INVERSE SPIN HALL CURRENT FROM AN INJECTED SPIN CURRENT

1. Setup, conventions, result

System. A metal film N lies on an insulating magnet F, in the layout of a YIG/Au bilayer. All material parameters below belong to a model; none is a value for YIG or Au.

Axes. z is the film normal. F fills z < 0, N fills 0 < z < d. The unit vector ŝ = x̂ is the equilibrium direction of the magnetization. Contacts sit at y = 0 and y = L. The film has width w along x, so w is measured across the charge current.

Symbols.
• e > 0 is the elementary charge.
• "Spin" means angular momentum along ŝ, averaged over one period of the precession.
• s(z) is the spin density, in J s/m³.
• j_s(z) is the spin flow along +z per area, in J/m².
• D is the diffusivity, τ the decay time of spin density, λ = √(Dτ) the spin diffusion length.
• θ is the spin Hall angle. Its sign and size are defined by the local law

  j_c = θ (2e/ħ) j_s (ẑ × ŝ).   (1)

With ŝ = x̂ the charge current points along ẑ × x̂ = ŷ for θ j_s > 0.

Precession. Let m be the unit vector of the magnetization, with

  m_y = a cos ωt,  m_z = b sin ωt,  m_x = √(1 − m_y² − m_z²),  0 < b ≤ a < 1, ω > 0.   (2)

The motion is right-handed about ŝ. The cone angle Θ is the largest tilt, sin Θ = a. The ellipticity factor is P = b/a. A circle has P = 1.

Mixing conductance. g, per area, describes pumping into a metal whose electrons arrive at F with equilibrium occupations. If a spin accumulation in N sends part of the flow back, a fraction κ remains as net flow. κ is taken as one number for all motions considered, and g_eff = κg. Thus j_s(0) is the net flow through z = 0.

Result. With the contacts short-circuited,

  I_c = w θ λ tanh(d/2λ) (2e/ħ) j_s(0),   (3)
  j_s(0) = (ħω/4π) g_eff P sin²Θ.   (4)

Two tasks follow: find the flow that enters, and find how far it travels across the film. Each route does both.

2. Route A: precession torque and diffusion equation

A1. Flow that enters

Premise: the adiabatic spin-pumping law for the dissipative part of the flow. The net vector flow of angular momentum into N is

  J = (ħ/4π) g_eff m × dm/dt.   (5)

Its component along ŝ = x̂ follows from (2):

  (m × dm/dt)_x = m_y dm_z/dt − m_z dm_y/dt
        = abω cos²ωt + abω sin²ωt
        = abω.

This is constant in time, for a circle and for an ellipse. Since ab = (b/a) a² = P sin²Θ,

  j_s(0) = (ħω/4π) g_eff P sin²Θ,

which is (4).

The other two components have zero mean. Shift ωt by π: m_y and m_z change sign, m_x does not. Hence (m × dm/dt)_y and (m × dm/dt)_z change sign too, and their averages over a period vanish. The mean injected spin lies along ŝ.

A2. Profile in the film

Diffusion and relaxation give

  j_s = −D ds/dz,   (6)
  dj_s/dz = −s/τ.   (7)

Equation (7) has no time derivative because the average of ds/dt over a period is zero in the steady state. Differentiate (7) and insert (6):

  d²j_s/dz² = −(1/τ) ds/dz = j_s/(Dτ) = j_s/λ².

General solution:

  j_s = A sinh((d − z)/λ) + B cosh((d − z)/λ).

Zero flux at the outer surface, j_s(d) = 0, gives B = 0. The value at z = 0 fixes A:

  j_s(z) = j_s(0) sinh((d − z)/λ) / sinh(d/λ).   (8)

A3. Total charge current

The short circuit sets the electric field along y to zero, so (1) is the whole current density along y. F carries no charge. Integrate over the cross-section w × d:

  I_c = w θ (2e/ħ) ∫₀ᵈ j_s dz.

With (8),

  ∫₀ᵈ j_s dz = j_s(0) λ [cosh(d/λ) − 1] / sinh(d/λ).

Put v = d/λ and use cosh v − 1 = 2 sinh²(v/2) and sinh v = 2 sinh(v/2) cosh(v/2):

  ∫₀ᵈ j_s dz = j_s(0) λ tanh(d/2λ).

Multiplication by wθ(2e/ħ) gives (3). Route A is complete.

3. Route B: rotating frame and single-spin paths

This route uses neither the torque law (5) nor the differential equation for j_s.

B1. One reflection

Take circular precession first. View the electron spins from a frame that turns with angular velocity ω about ŝ. There m stands still, at angle Θ to ŝ.

The change of frame adds −ωS to the Hamiltonian, where S is the electron spin along ŝ. An electron of kinetic energy ε has in this frame the energy

  ε' = ε − ħω/2 for S = +ħ/2,
  ε' = ε + ħω/2 for S = −ħ/2.

Electrons arriving from N are in equilibrium in the laboratory, with Fermi function f(ε). At equal ε' their occupations are

  f₊ = f(ε' + ħω/2),  f₋ = f(ε' − ħω/2).

The frame therefore sees a spin imbalance δ = f₊ − f₋. Since f falls from 1 to 0 across the window,

  ∫ δ dε' = −ħω.   (9)

This holds at any temperature for which the whole step of f lies inside the band.

F is an insulator, so each electron is reflected. Spins parallel and antiparallel to m acquire phases that differ by φ. Apart from a common phase the reflection matrix is

  r = cos(φ/2) + i sin(φ/2) m·σ,   (10)

with σ the Pauli matrices. It turns the spin about m through the angle φ. The part along m survives. The part across m is turned, and its mean projection on its old direction is cos φ.

For a unit spin vector along ŝ, the part across m has length sin Θ, and its projection back on ŝ brings a second factor sin Θ. The term perpendicular to both m and ŝ does not contribute. Hence the component along ŝ after reflection is

  ½ tr(σ_s r σ_s r†) = cos²Θ + cos φ sin²Θ
            = 1 − (1 − cos φ) sin²Θ.   (11)

B2. Sum over electrons

One channel delivers dε'/(2πħ) electrons per time for each spin, at full occupation. Each carries ±ħ/2. The spin flow per channel is therefore (1/4π) ∫ (imbalance) dε'.

Net flow into N is reflected minus incident:

  (1/4π) ∫ {δ [1 − (1 − cos φ) sin²Θ] − δ} dε'
   = −(1/4π)(1 − cos φ) sin²Θ ∫ δ dε'
   = (ħω/4π)(1 − cos φ) sin²Θ.

The minus sign of (9) has made the flow positive. A rotation about ŝ leaves the component along ŝ unchanged, so the laboratory sees the same flow.

Sum over channels and divide by the area. With g = (1/area) Σ (1 − cos φ),

  flow = (ħω/4π) g sin²Θ.   (12)

The net fraction κ turns g into g_eff. This is (4) for P = 1.

B3. From circle to ellipse

An ellipse is at rest in no uniformly rotating frame. For small amplitudes it is split into two circles:

  m_y + i m_z = A₊ e^{iωt} + A₋ e^{−iωt},
  A₊ = (a + b)/2,  A₋ = (a − b)/2.

To second order in the amplitudes the flow along ŝ is quadratic in m_y and m_z. Spin rotations about ŝ leave it unchanged, so each term pairs m_y + i m_z with its complex conjugate. The products of A₊ with A₋ then oscillate at 2ω and average to zero. Each circle contributes on its own. Result (12) applies to the second circle with ω replaced by −ω. Hence

  j_s(0) = (ħω/4π) g_eff (A₊² − A₋²)
     = (ħω/4π) g_eff ab
     = (ħω/4π) g_eff P sin²Θ.

This is (4) to second order in a and b.

B4. Charge moved by one spin

Count the injected flow as spins of size ħ/2, entering at the rate n = 2j_s(0)/ħ per area. The net inflow acts as a source placed at z = 0 in front of a reflecting wall.

The depth integral of j_s is the sum of (spin × velocity along z) over all spins above unit area. By (1), a spin ħ/2 that moves by Δz shifts the charge moment along y by

  θ (2e/ħ)(ħ/2) Δz = θ e Δz.

Over its life a spin that enters at z = 0 and is lost at z_end shifts it by θ e z_end. Steps back and forth cancel. With the mean ℓ = ⟨z_end⟩, the current per width is nθeℓ, so

  I_c = w θ (2e/ħ) j_s(0) ℓ.   (13)

What remains is one average: the mean depth at which a spin is lost.

B5. Mean depth of loss

The spin walks with diffusivity D between reflecting walls at 0 and d, and is lost at the rate 1/τ.

Unfold the walls. Let u(t) be a free walk on the whole line with u(0) = 0. The reflected walk is z = T(u), where T is the distance from u to the nearest even multiple of d. T is a triangle wave that rises from 0 to d, falls back to 0, and repeats.

Distribution of u at loss. At time t the free walk has ⟨e^{iku}⟩ = e^{−Dk²t}. Average over the time of loss:

  ∫₀^∞ (dt/τ) e^{−t/τ} e^{−Dk²t} = 1/(1 + λ²k²).

This is the Fourier transform of the density

  p(u) = e^{−|u|/λ}/(2λ).   (14)

Since T is even in u,

  ℓ = (1/λ) ∫₀^∞ T(u) e^{−u/λ} du.

Integrate by parts. T(0) = 0 and T is bounded, so the end terms vanish:

  ℓ = ∫₀^∞ T'(u) e^{−u/λ} du.

The slope T' is +1 on the first interval of length d, −1 on the second, and so on. With q = e^{−d/λ},

  ℓ = λ(1 − q)(1 − q + q² − …)
   = λ(1 − q)/(1 + q)
   = λ tanh(d/2λ).   (15)

Insert (15) in (13): result (3). Route B is complete.

B6. Where the routes meet

Integrate by parts and use (7):

  ∫₀ᵈ j_s dz = [z j_s]₀ᵈ − ∫₀ᵈ z (dj_s/dz) dz = ∫₀ᵈ z (s/τ) dz.

The end term vanishes because j_s(d) = 0. On the left stands the area under the profile of Route A. On the right stands the loss rate s/τ weighted with depth, which is j_s(0)ℓ of Route B.

4. What each route assumes

Both routes
• The local law (1) holds with one θ throughout N.
• D and τ are uniform in N, and the injection is uniform over the interface.
• No spin passes the outer surface z = d.
• The contacts are short-circuited, and F carries no charge.
• The net inflow is described by one number g_eff.

Route A
• The adiabatic pumping law (5) is taken as given.
• The tilt may have any size compatible with a < 1, for circle and ellipse alike.
• Spin density obeys the continuum laws (6) and (7).
• Nothing is said about how electrons scatter at the interface.

Route B
• Electrons are independent, and each is reflected at F.
• Reflection turns the spin about m and does nothing else to it. Spin-orbit coupling at the interface is left out.
• φ is constant over the energy window in (9), and the two spin species have equal channels there.
• For a circle the tilt may have any size below a right angle. For an ellipse the result is of second order in a and b.
• Each spin follows a diffusive path with a constant loss rate.

Difference in what is gained. Route A gives the ellipse at finite tilt. Route B gives the factor ħω/4π from counting electrons, and it expresses g through the reflection phases.

5. Long diffusion length

Hold j_s(0) fixed and let λ grow. For small d/2λ,

  λ tanh(d/2λ) = (d/2)[1 − d²/(12λ²) + …].

The leading term gives

  I_c → w θ (e/ħ) d j_s(0).   (16)

λ has dropped out. The picture from Route B: by (7) and (8) the density of loss positions is

  cosh((d − z)/λ) / [λ sinh(d/λ)] → 1/d.

A long-lived spin is lost anywhere in the film with equal probability, at the mean depth d/2.

Opposite limit, d ≫ λ: tanh → 1, and I_c → w θ λ (2e/ħ) j_s(0). The current then no longer depends on d.

Open circuit. Now the total current along y vanishes. Let σ_N be the conductivity of N. To first order in θ the spin profile is unchanged, because the field is of order θ and the spin flow it drives is of order θ². The field along y is uniform across the film, so σ_N E_y w d + I_c = 0. The contact at y = L is then higher in potential by

  V = I_c L/(σ_N w d) = L θ λ tanh(d/2λ) (2e/ħ) j_s(0)/(σ_N d).   (17)

For λ ≫ d this becomes V → L θ (e/ħ) j_s(0)/σ_N, in which d has dropped out as well.

6. Numbers for the model bilayer

Geometry and drive: d = 20 nm, w = 0.5 mm, L = 1 mm, frequency ω/2π = 10 GHz.

Assumed parameters: λ = 60 nm, θ = 0.01, g_eff = 5 × 10¹⁸ m⁻², sin Θ = 0.02, P = 0.8, σ_N = 2 × 10⁷ A/(V m).

Step 1. From (4): j_s(0) = 8.44 × 10⁻¹⁰ J/m².

Step 2. In charge units: (2e/ħ) j_s(0) = 256 A/cm².

Step 3. Mean depth of loss from (15): ℓ = 9.91 nm.

Step 4. From (3): I_c = 127 nA.

Step 5. The long-λ form (16) gives 128 nA, which is larger by 0.92 percent.

Step 6. From (17): V = 635 nV.

Thickness series at the same j_s(0), with all other inputs kept:

  d (nm)   ℓ (nm)   I_c (nA)
  6   3.00   38.4
  20   9.91   127
  240   57.8   741

How does I_c pass from growth in proportion to d to its thick-film limit? The plot shows (3) against d, together with the long-λ form (16) and the limit for d ≫ λ, at λ = 60 nm and with j_s(0), w and θ kept at their values above. The current follows the straight line in thin films, then bends away below it and levels off towards the limit; the two limiting forms cross at d = 2λ = 120 nm, where I_c has reached 76 percent of the limit.

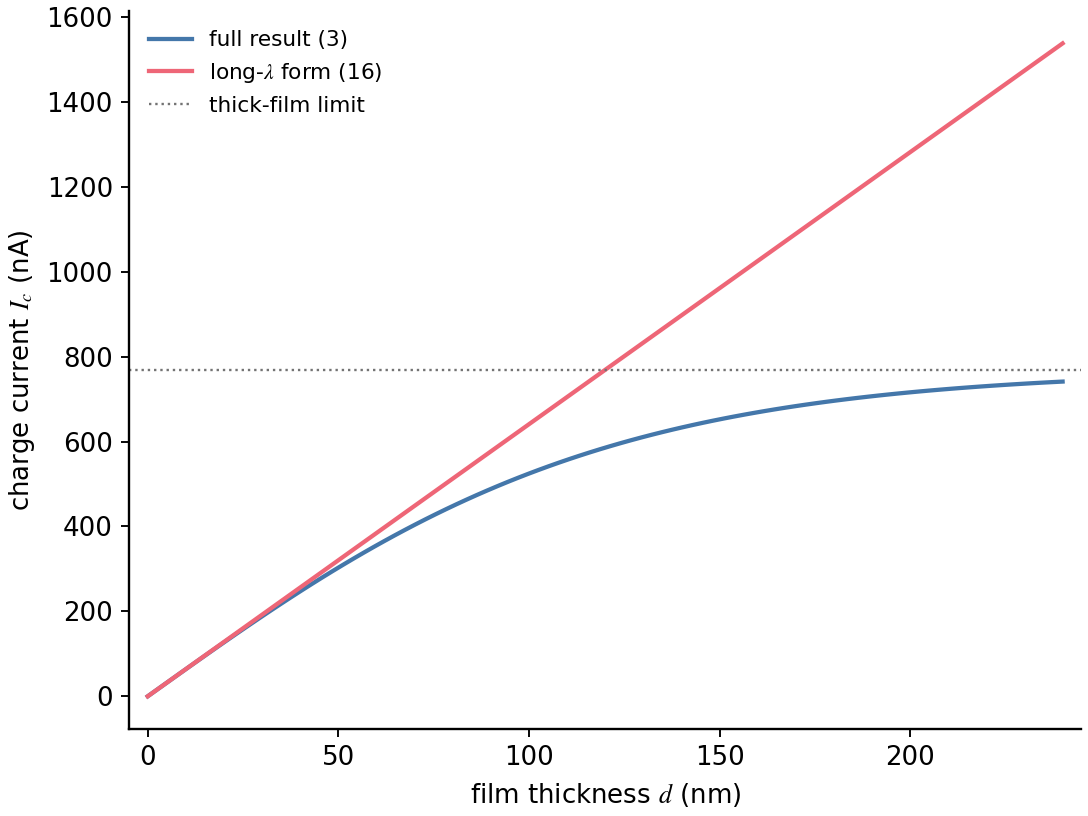

7. Exercises with answers

1. At which thickness does I_c reach half its thick-film limit, at fixed j_s(0)?
Set tanh(d/2λ) = 1/2. Then e^{d/λ} = (1 + 1/2)/(1 − 1/2) = 3, so d = λ ln 3. In the model this is 65.9 nm.

2. Replace the closed outer surface by a perfect spin sink, s(d) = 0. What changes?
By (7), dj_s/dz = 0 at z = d. The profile becomes j_s(0) cosh((d − z)/λ)/cosh(d/λ), and its integral is j_s(0) λ tanh(d/λ). For λ ≫ d this tends to j_s(0) d, twice the value for the closed surface. In the path picture each long-lived spin now crosses the whole film, so its mean travel is d instead of d/2.

3. Define the cone angle by the mean square tilt, sin²Θ' = (a² + b²)/2. Which factor P' replaces P?
The flow contains ab, so P' sin²Θ' = ab and P' = 2ab/(a² + b²) = 2P/(1 + P²). In the model P' = 0.976. The flow is the same; the factor belongs to the chosen definition of the angle.